Dear colleague,

The height h of the meniscus between a die and a wide ribbon in steady growth obeys

h(h + 2H) = (2γ/(ρg))(cos q − sin a).

Here H is the height of the die top above the melt level in the reservoir, γ and ρ are the surface tension and density of the melt, g is the acceleration of gravity, q is the slope angle of the meniscus at the die edge, measured from the horizontal, and a is the growth angle. I shall build this relation for you in a chain of problems, connect it to the thickness you measure, and apply it to a silicon ribbon on a short die.

My premises are these. The die has a flat, horizontal top of overall thickness w, bounded by sharp edges and vertical outer faces, and a central slit of gap b feeds it from the reservoir. The outer faces are shielded from the melt of the reservoir, whatever the value of H, and are dry below the edges. A ribbon of thickness t is pulled vertically, centred over the die. "Wide" means that nothing varies along the width of the ribbon, so the meniscus is curved in one plane, and forces and energies are counted per unit width. The melt is treated as at rest, with uniform γ and ρ, and the gas has a uniform pressure p₀. The melt wets the die with a contact angle θ between 0 and π/2. The height h of the line where crystal, melt and gas meet, the triple line, is a parameter that you set through the thermal conditions.

The coordinate x runs horizontally from the mid-plane of the ribbon, and z runs upward from the die top, so the flat surface of the reservoir lies at z = −H, with H ≥ 0. By symmetry it suffices to treat the side x > 0, where the meniscus runs from the die edge (w/2, 0) to the triple line (t/2, h). Angles in formulas are in radians.

Problem 1. Find the pressure in the melt above the die, and a condition under which the melt climbs the empty slit to the die top.

Solution. The melt is connected through the slit to the reservoir, whose flat surface is at the pressure p₀. Hydrostatic equilibrium, dp/dz = −ρg, then gives

p(z) = p₀ − ρg(H + z).   (1)

Above the die top the melt is therefore at a lower pressure than the gas. I define the capillary length as

ℓ = √(γ/(ρg)).   (2)

In a slit with tall parallel walls, each wall pulls the melt upward with the force γ cos θ. The two walls carry a column of weight ρgbHₛ, where Hₛ is the mean height of its surface above the reservoir level. Equating force and weight gives

Hₛ = 2ℓ² cos θ/b.   (3)

Since θ < π/2, the surface climbs toward the walls and meets them above its mean height. The condition H < Hₛ is thus sufficient for the melt to reach the die top. From here on I take the ribbon to be seeded and the die top to be covered with melt.

Problem 2. Find the differential equation of the meniscus.

Solution. Let s be the arc length, counted from the die edge toward the crystal, and let φ be the angle between the surface and the horizontal. The surface runs inward and upward, so

dx/ds = −cos φ,   dz/ds = sin φ,

with φ = q at s = 0. I take q between 0 and π/2. In (x, z) components the unit tangent is T = (−cos φ, sin φ), and the unit normal pointing into the gas is n = (sin φ, cos φ). Differentiating the tangent gives dT/ds = n dφ/ds.

An element ds of the surface is pulled by the tension at its two ends, with the net force γ(dT/ds)ds, and pushed by the pressure difference, with the force (p − p₀)n ds. The sum vanishes in equilibrium, which is the Young–Laplace law γ dφ/ds = p₀ − p. With (1) and (2) it becomes

dφ/ds = (H + z)/ℓ².   (4)

The right side is positive above the die top. The meniscus therefore steepens on its way up, and its curvature grows linearly with height.

Problem 3. Find the slope φ₁ that the meniscus must have at the triple line if the ribbon is to keep a constant thickness.

Solution. The premise for the crystal is that its new side face forms at a fixed angle a to the melt surface, with 0 < a < π/2. To fix the sign, follow the meniscus downward from the triple line, in the direction (cos φ₁, −sin φ₁). The new face extends the crystal in the direction obtained by turning this vector through a toward the mid-plane, which is

(cos(φ₁ + a), −sin(φ₁ + a)).

When the crystal gains a length dL along the pulling axis, each of its two faces therefore moves outward by cot(φ₁ + a) dL, and

dt/dL = 2 cot(φ₁ + a).   (5)

The ribbon thickens if φ₁ + a is below π/2 and thins if it is above. Constant thickness requires

φ₁ = π/2 − a,   so that   cos φ₁ = sin a.   (6)

In steady growth the face of the ribbon is vertical, and the meniscus leaves it at the angle a from the vertical, flaring outward toward the die.

Problem 4. Integrate the meniscus equation and find h.

Solution. By Problems 2 and 3 the angle φ rises from q to π/2 − a, so a meniscus of positive height requires q < π/2 − a. Throughout this interval sin φ is positive, and z can replace s as the variable:

dφ/ds = sin φ dφ/dz = −d(cos φ)/dz.

Equation (4) now reads d(cos φ)/dz = −(H + z)/ℓ². Integration from the die edge, where z = 0 and φ = q, gives

cos φ = cos q − z(z + 2H)/(2ℓ²).   (7)

At z = h the left side equals sin a by (6). Multiplying by 2ℓ² and rearranging, we obtain

h(h + 2H) = (2γ/(ρg))(cos q − sin a).   (8)

Write D = cos q − sin a, which is positive for the slopes just found. The two roots of the quadratic have the product −2ℓ²D, so one is positive and one negative. The meniscus height is the positive root,

h = √(H² + 2ℓ²D) − H.   (9)

Problem 5. Recover (8) from the forces on the whole meniscus, and find its limits for a low and for a high die.

Solution. The tension at the lower end pulls outward with the horizontal force γ cos q, and that at the upper end pulls inward with γ sin a. The excess pressure of the gas pushes inward with the force

∫ ρg(H + z) dz = ρg(Hh + h²/2),

where this and all later integrals over z run from 0 to h. The balance γ cos q − γ sin a = ρg(Hh + h²/2) is (8) again. The term in Hh comes from the suction already present at the die top, and the term in h² from the further fall of pressure within the meniscus.

For H = 0 the first term is absent, and the height is

h₀ = ℓ√(2D).

If the second term is dropped instead, H + z is replaced by H in (4). The meniscus is then a circular arc of radius ℓ²/H, and its height is

h∞ = ℓ²D/H.

The ratio of (9) to h∞ tends to 1 as H grows without bound. For H > 0, dividing (8) by 2ℓ²D joins the two limits in one equation:

(h/h₀)² + h/h∞ = 1.

Both terms are positive, so h is smaller than either h₀ or h∞. Dividing (8) by 2Hh instead gives

(h∞ − h)/h = h/(2H).   (10)

At a given q, the circular arc thus overestimates the height by the fraction h/(2H). You can use (10) to decide whether your die is high enough for the arc to meet the accuracy you need.

Problem 6. Find the slopes q for which the meniscus stays attached to the die edge, and the greatest height they allow.

Solution. Let σ₁ and σ₂ be the surface energies of the dry and the wetted die. I take its faces to be smooth and uniform, so that Young's law, σ₁ − σ₂ = γ cos θ, holds on them. Move the contact line inward from the edge by a small distance δ along the die top. This dries a strip of the die, at the cost γδ cos θ, and displaces the end of the meniscus by δ cos q along its own tangent, which saves γδ cos q. The accompanying change of shape does no work to first order, because the meniscus satisfies (4). The energy changes by

ΔE = γ(cos θ − cos q)δ.

For q < θ this is negative, and the melt retreats from the edge. For q > θ it is positive, and the edge holds the line.

Now move the line down the dry outer face by δ. Wetting that strip saves γδ cos θ. Because q < π/2, the melt surface has to bend round the edge and lengthens by at least δ, so the energy rises by at least γ(1 − cos θ)δ. This motion is resisted as well. The attached meniscus therefore has a range of slopes,

θ ≤ q < π/2 − a,   (11)

with q = θ as the marginal case, and the range exists if θ + a < π/2. Since (9) decreases as q increases, the greatest height of an attached meniscus is

hₘ = √(H² + 2ℓ²(cos θ − sin a)) − H.   (12)

Problem 7. Find the thickness of the ribbon, show that it determines q and h, and find its response to changes of h and H.

Solution. Define the inset u = (w − t)/2, the horizontal distance from the die edge to the face of the ribbon. Eliminating q between (7) and (8) gives cos φ as a function of height, which I call C:

C(z) = sin a + (h − z)(h + z + 2H)/(2ℓ²).   (13)

Along the meniscus dx/dz = −cot φ, and hence

u = ∫ C/√(1 − C²) dz,   t = w − 2u.   (14)

The integrand is tan a at z = h and is larger below. It follows that u > h tan a, and a ribbon of positive thickness must have

h < w/(2 tan a).   (15)

A second estimate comes from multiplying (4) by cos φ and integrating along the meniscus:

∫ (H + z) cot φ dz = ℓ²(cos a − sin q).

The factor H + z lies between H and H + h, so for H > 0

ℓ²(cos a − sin q)/(H + h) < u < ℓ²(cos a − sin q)/H.   (16)

For the response we differentiate (14). The derivative of C/√(1 − C²) with respect to C is 1/sin³φ, while (13) gives ∂C/∂h = (H + h)/ℓ² and ∂C/∂H = (h − z)/ℓ². Introduce the two positive integrals

J = ∫ dz/sin³φ,   K = ∫ (h − z) dz/sin³φ,

in which sin φ = √(1 − C²). The moving upper limit adds tan a to ∂u/∂h, and we find

∂t/∂h = −2[tan a + (H + h)J/ℓ²]   at fixed H,   (17)

∂t/∂H = −(2/ℓ²)K   at fixed h.   (18)

Both derivatives are negative. Raising the triple line thins the ribbon, and so does lowering the reservoir level at fixed h. By (17) the inset grows strictly with h, starting from zero at h = 0. Each inset up to the one reached at hₘ therefore belongs to a single height, and through (8) to a single slope q. To predict a meniscus, you solve (14) for h at the desired thickness, obtain q from (8), and check it against (11).

Problem 8. Hold h and H fixed and give the ribbon a small excess thickness δt, shared equally by its two faces. Does the excess grow or decay?

Solution. I take the meniscus to remain in hydrostatic equilibrium and attached to the edge, with q > θ. Its upper slope now differs from π/2 − a by a small angle δφ₁, and cos φ₁ takes the place of sin a in (13). To first order, C changes at every height by −δφ₁ cos a. Equation (14) then gives

δu = −J δφ₁ cos a,   δt = −2δu.

Expanding (5) about φ₁ + a = π/2 gives d(δt)/dL = −2δφ₁. Eliminating δφ₁, we obtain

d(δt)/dL = −δt/Λ,   with   Λ = J cos a.   (19)

The excess decays as exp(−L/Λ) with the length L grown. Under these premises the steady state described by (8) is stable against small symmetric changes of thickness.

Problem 9. Apply the results to a silicon ribbon on a short die, with its outer faces shielded, whose top stands H = 5 mm above the reservoir level, with w = 1 mm and b = 0.4 mm. Find the range of meniscus heights, the meniscus for a ribbon of thickness t = 0.3 mm, and its response to changes. Take g = 9.81 m/s².

Solution. I represent the silicon by a model melt with the assumed values γ = 0.7 N/m, ρ = 2500 kg/m³ and a = 10°, and with an assumed contact angle θ = 30° on the die. All the numbers that follow belong to this model.

The capillary length (2) is ℓ = 5.34 mm, so H/ℓ = 0.936, and the coefficient in (8) is 2γ/(ρg) = 57.1 mm². Equation (3) gives Hₛ = 124 mm, which exceeds H, so the slit fills. By (11) the slope can lie between 30° and 80°. For four slopes in this range, (9), the circular arc and (14) give:

q = 30°:   h = 3.03 mm,   h∞ = 3.95 mm,   u = 2.29 mm
q = 45°:   h = 2.45 mm,   h∞ = 3.05 mm,   u = 1.34 mm
q = 60°:   h = 1.61 mm,   h∞ = 1.86 mm,   u = 0.599 mm
q = 70°:   h = 0.883 mm,   h∞ = 0.961 mm,   u = 0.239 mm

The first line is the limit of attachment, hₘ = 3.03 mm. The first three lines have u > w/2 and would need a thicker die. For our die the bound (15) is 2.84 mm, which is already below hₘ. Solving (14) with u = w/2 shows that the thickness reaches zero at h = 1.44 mm, where q = 62.5° is still above θ. As you raise the triple line, the steady ribbon therefore thins to nothing before the meniscus leaves the edge.

The required ribbon has the inset u = 0.350 mm. Solving (14) for the height and then (8) for the slope gives

h = 1.15 mm,   q = 66.6°.

This slope satisfies (11). As a check that needs no integration, (16) places the inset between 0.313 mm and 0.385 mm, and the required value lies in that interval. At the same slope the circular arc gives h∞ = 1.28 mm, too high by 11 percent according to (10), and the formula for H = 0 gives h₀ = 3.58 mm.

The two limits of Problem 5 are compared with the full height (9) in the plot, where I vary H for the model melt and hold the slope at q = 66.6°, letting the inset change. The height stays below both limits, approaching h₀ for a low die and h∞ for a high one, and neither is accurate near their crossing at H = h₀/2 = 1.79 mm. Our die, at H = 5 mm, lies beyond this crossing, where the circular arc is the better approximation.

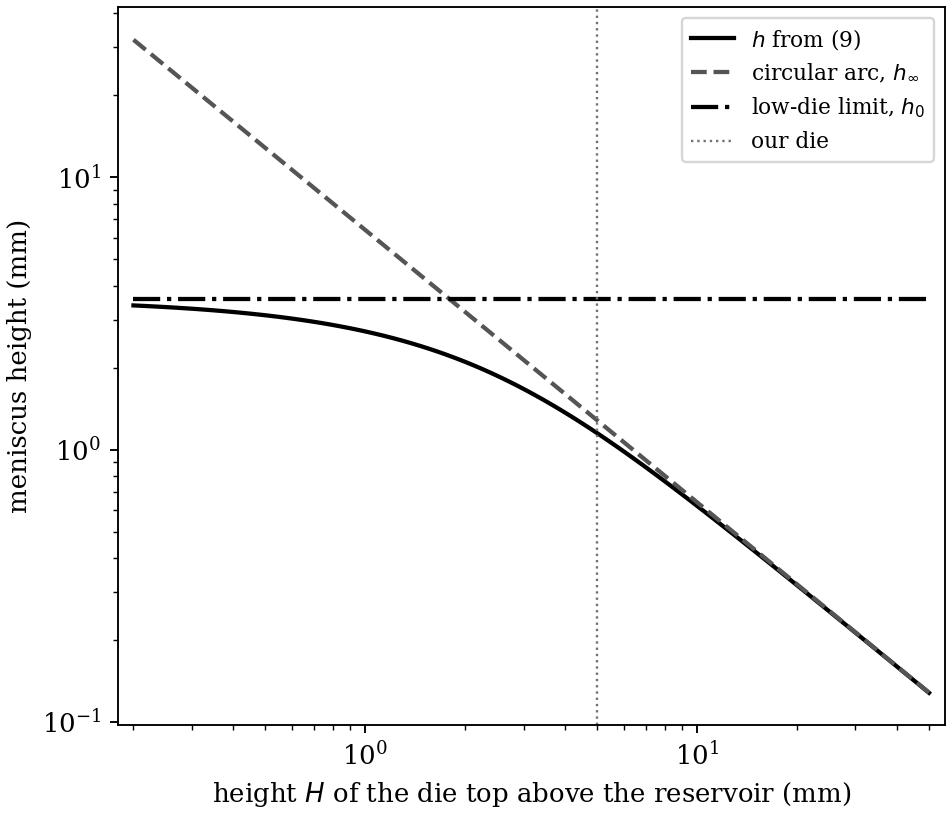

At this operating point J = 1.32 mm and K = 0.786 mm². Equations (17) and (18) give ∂t/∂h = −0.922 and ∂t/∂H = −0.0551, so a small shift of the triple line changes the thickness more than an equal shift of the reservoir level. By (19), a small thickness error at fixed h and H falls by a factor e over Λ = 1.30 mm of grown ribbon.

If the reservoir level drops by 1 mm while you hold h fixed, (14) with the new H gives a steady thickness of 0.244 mm. To recover t = 0.3 mm at that level, you must lower the meniscus height from 1.15 mm to 1.09 mm.

With best regards